Galvanic current crowding under a thin liquid film: copper beside tantalum

Two metal films lie side by side in one plane, touch along a straight junction, and share a thin layer of electrolyte. Their corrosion potentials differ, so a current flows from one metal through the liquid to the other. The liquid resists this current along its length, and the current therefore gathers near the junction. The derivation below gives the width of the affected zones, the peak current density and the total current.

1. Premises and sign conventions

The x axis runs across the junction, which lies at x = 0. The anode film occupies x < 0 and the cathode film x > 0. The z axis points upward from the metal surface at z = 0 to the free liquid surface at z = h. Nothing varies along the junction line. The premises are as follows.

(P1) The two metals are in electrical contact, and their own resistance is set to zero. Both are at one potential φm.

(P2) The electrolyte has uniform composition and conductivity σ, and the state is steady. Current in the liquid then obeys Ohm's law. No current leaves through the free surface.

(P3) The liquid potential φ is taken as uniform across the thickness h, so that φ = φ(x).

(P4) Each metal has a linear polarisation law. With the local electrode potential E(x) = φm − φ(x), measured up to a constant reference offset,

i = (E − Ea)/Ra for x < 0,
i = (E − Ec)/Rc for x > 0.

Here i is the net current density from metal into liquid, positive when anodic. Ea and Ec are the corrosion potentials of the uncoupled metals, and ΔE = Ec − Ea > 0. Ra and Rc are polarisation resistances referred to unit area, in Ω m².

(P5) Both films are wide: they are first treated as extending without limit away from the junction. Section 6 replaces this premise by finite widths.

The "excess" anodic current density is this net current density i. It is the amount by which the anodic partial current exceeds the cathodic partial current on the same spot. An uncoupled metal at its corrosion potential has i = 0, although it still dissolves. Section 5 separates the two quantities.

2. The equation for the local potential

Let J(x) be the current carried by the liquid in the +x direction, per unit length of junction. Ohm's law over the thickness h gives

J = −σh dφ/dx = σh dE/dx,

because φm and the reference offset are constant. The product G = σh is the sheet conductance of the liquid.

Consider the slice of liquid between x and x + dx. Current J(x) enters on the left, J(x + dx) leaves on the right, and i dx enters from the metal below. In the steady state no charge accumulates, so

dJ/dx = i.

Inserting J and the polarisation laws gives one equation on each side:

G d²E/dx² = (E − Ea)/Ra for x < 0,
G d²E/dx² = (E − Ec)/Rc for x > 0.

Define

λa = √(σh Ra), λc = √(σh Rc).

The unit of σh Ra is (S/m)·m·(Ω m²) = m², so λa and λc are lengths. The two equations become

d²(E − Ea)/dx² = (E − Ea)/λa²,
d²(E − Ec)/dx² = (E − Ec)/λc².

3. Solution and matching

The general solution on each side is a sum of one growing and one decaying exponential. On wide films the potential must stay bounded far from the junction. This removes exp(−x/λa) on the left and exp(+x/λc) on the right. What remains is

E = Ea + A exp(x/λa) for x < 0,
E = Ec − C exp(−x/λc) for x > 0.

Two conditions at x = 0 fix A and C.

First, E is continuous, since a jump in potential would require an infinite current in the liquid:

Ea + A = Ec − C, hence A + C = ΔE.

Second, J is continuous. The junction line has no area, so a finite current density from the metal adds no current there:

G A/λa = G C/λc, hence C = A λc/λa.

Substituting the second condition into the first gives A(1 + λc/λa) = ΔE, and therefore

A = ΔE λa/(λa + λc),
C = ΔE λc/(λa + λc).

A is the anodic overpotential at the junction, and C is the magnitude of the cathodic overpotential there. The side with the longer decay length takes the larger share of ΔE.

4. Peak, profile and total current

On the anode the current density is

i(x) = (A/Ra) exp(x/λa), x < 0.

It rises toward the junction and has its peak at x = 0 on the anode side. From the definition of λa, 1/Ra = σh/λa². The peak is therefore

i_peak = A/Ra = σh ΔE/[λa(λa + λc)].

On the cathode side of the junction the current density is −C/Rc = −σh ΔE/[λc(λa + λc)]. The current density thus changes sign across the junction, while E and J are continuous. The two peak magnitudes stand in the ratio λc/λa.

The total galvanic current per unit length of junction is the liquid current at x = 0:

I = G A/λa = σh ΔE/(λa + λc).

Integrating i(x) over the anode gives the same value, since the integral of exp(x/λa) from −∞ to 0 is λa and i_peak λa = I. The cathode integral is −I, as charge conservation requires.

The fraction of I that leaves the anode within a distance d of the junction is

F(d) = 1 − exp(−d/λa).

Setting F = 9/10 gives d = λa ln 10.

The formula for the peak contains σh both openly and inside the decay lengths. Expanding the denominator shows what remains:

λa(λa + λc) = σh Ra + σh √(Ra Rc),

so that

i_peak = ΔE/[Ra + √(Ra Rc)].

The sheet conductance has cancelled. For wide films with fixed ΔE, Ra and Rc, thinning the liquid leaves the peak unchanged. The total current behaves differently:

I = ΔE √(σh)/(√Ra + √Rc).

If h falls to one quarter, both decay lengths and the total current fall to one half. The same peak is then confined to a strip of half the width.

A circuit reading gives the same structure. Seen from the junction, the anode side has the resistance A/I = λa/(σh), and the cathode side has C/I = λc/(σh), each for unit length of junction. The source ΔE drives I through the two in series.

5. From net current to extra dissolution

The net current density is larger than the increase in metal dissolution, because part of it comes from the slowing of the cathodic partial reaction on the anode metal. To separate the two, take an exponential law for the anode metal with overpotential η = E − Ea:

i = i0 [exp(η/bd) − exp(−η/br)].

The first term is metal dissolution and the second is the reduction reaction. The current density i0 is the dissolution rate of the uncoupled metal, and bd and br are slopes on the natural-logarithm scale. To first order in η,

i = i0 η (1/bd + 1/br),

which is the linear law of (P4) with

1/Ra = i0 (1/bd + 1/br).

The dissolution term alone rises by i0 η/bd. Its share of the net current is

(1/bd)/(1/bd + 1/br) = br/(bd + br).

The extra dissolution current density at the junction is therefore

i_diss = i_peak br/(bd + br),

and relative to the uncoupled rate i0 it is A/bd. The remainder of i_peak is the reduction current that the anode metal no longer carries itself.

6. What "wide" means

Now let the anode have width wa and the cathode width wc, with no liquid current through the outer ends. The condition dE/dx = 0 at x = −wa and x = wc selects

E − Ea = A cosh[(x + wa)/λa]/cosh(wa/λa),
Ec − E = C cosh[(wc − x)/λc]/cosh(wc/λc).

Write ta = tanh(wa/λa) and tc = tanh(wc/λc). Continuity of E again gives A + C = ΔE. Continuity of J now gives A ta/λa = C tc/λc. Eliminating C,

A = ΔE λa tc/(λa tc + λc ta),

and division by Ra gives

i_peak = σh ΔE tc/[λa(λa tc + λc ta)].

When both widths are much larger than their decay lengths, ta and tc tend to 1 and the result of section 4 returns. This is the quantitative meaning of (P5).

In the opposite limit both decay lengths are much larger than the widths. Then ta → wa/λa and tc → wc/λc, and

i_peak → ΔE wc/(Ra wc + Rc wa).

The current density is then uniform over each film, and for fixed ΔE, Ra and Rc it depends only on the ratio of the film areas.

The ratio of the peak to the mean current density on the anode measures the crowding. The mean of the cosh profile over wa is i_peak (λa/wa) ta, so

i_peak/i_mean = (wa/λa)/tanh(wa/λa).

This ratio tends to 1 for a narrow anode and to wa/λa for a wide one.

7. A check on the thickness average

Premise (P3) can be tested away from the junction by solving for the potential in both x and z. Above the anode the quantity u = E − Ea satisfies Laplace's equation. A separated solution that decays away from the junction is

u = cos[κ(h − z)] exp(κx), x < 0.

Its z derivative vanishes at z = h, so no current crosses the free surface. At the metal the upward current density σ ∂u/∂z must equal u/Ra:

σκ sin(κh) = cos(κh)/Ra.

Multiplying by h/[σ cos(κh)] and using σRa = λa²/h gives

κh tan(κh) = (h/λa)².

The smallest positive root decays most slowly and governs the potential far from the junction. For small h/λa, the expansion q tan q = q² + q⁴/3 + … with q = κh gives

1/κ = λa [1 + h²/(6λa²) + …].

The decay length thus returns to λa when h is small compared with λa. The same argument holds on the cathode with λc. Within a distance of order h from the junction, uniformity across the thickness remains a premise, and the peak formula rests on it.

8. Numerical illustration: copper beside tantalum under residual rinse water

Consider a model pair in which a copper film meets a tantalum barrier film under a residual layer of rinse water. The model assigns the lower corrosion potential to the copper side, which makes it the anode. This polarity and all parameters below are assumed, so the results belong to the model and not to measured copper and tantalum surfaces.

Assumed inputs:
Water thickness h = 1 µm
Water conductivity σ = 0.001 S/m
Difference of corrosion potentials ΔE = 20 mV
Polarisation resistance of the copper side Ra = 1 Ω m²
Polarisation resistance of the tantalum side Rc = 10 Ω m²
Film widths wa = 500 µm and wc = 500 µm
Slopes of the copper side bd = 40 mV and br = 60 mV

Step 1, decay lengths. The sheet conductance is σh = 1.00 × 10⁻⁹ S. The decay lengths are

λa = √(σh Ra) = 31.6 µm,
λc = √(σh Rc) = 100 µm.

Step 2, division of the potential difference. The overpotential at the junction is A = 4.81 mV on the copper side, and its magnitude is C = 15.2 mV on the tantalum side. Their sum is ΔE.

Step 3, peak current density. For wide films,

i_peak = σh ΔE/[λa(λa + λc)] = 4.81 mA/m².

The form without σh, ΔE/[Ra + √(Ra Rc)], gives 4.81 mA/m².

Step 4, finite widths. The expression of section 6 lies below the wide-film peak by a fraction of 6.9 × 10⁻⁵. The assumed films are therefore wide in the sense of (P5) to within that fraction.

Step 5, total current and its location. The total galvanic current is I = 152 nA per metre of junction. Nine tenths of it leaves the copper within λa ln 10 = 72.8 µm of the junction. The peak is 15.8 times the mean over the copper width.

All three curves meet at the same peak of 4.81 mA/m² at the junction, while the strip of copper that carries the current narrows as the water thins. They show the wide-film profile i(x) on the copper side for three thicknesses h, with σ = 0.001 S/m, ΔE = 20 mV, Ra = 1 Ω m² and Rc = 10 Ω m² held fixed.

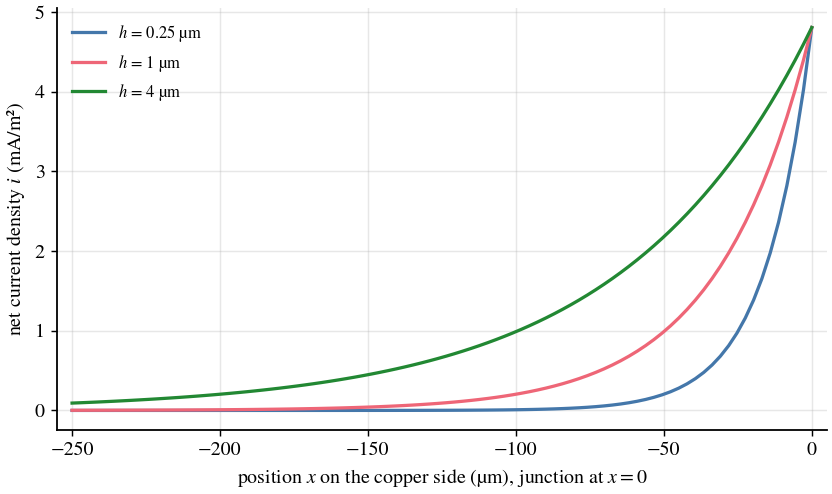

Step 6, comparison with uniform current. If the liquid had so large a sheet conductance that both decay lengths far exceeded the widths, the copper would carry a uniform 1.82 mA/m². The thin layer raises the local value at the junction by a factor of 2.64.

Step 7, extra dissolution. The slopes and Ra give an uncoupled dissolution current density i0 = 24 mA/m². At the junction the dissolution term rises by

i_diss = i_peak br/(bd + br) = 2.88 mA/m²,

which is 12.0 % of i0.

Step 8, consistency of the linear law on the copper side. The exponential law of section 5, evaluated at the same overpotential A, gives a net current density of 4.91 mA/m². It differs from the linear value by 2.2 %.

In this model, coupling to the barrier raises the peak net anodic current density on the copper side from zero to 4.81 mA/m², and the excess decays away from the junction over 31.6 µm.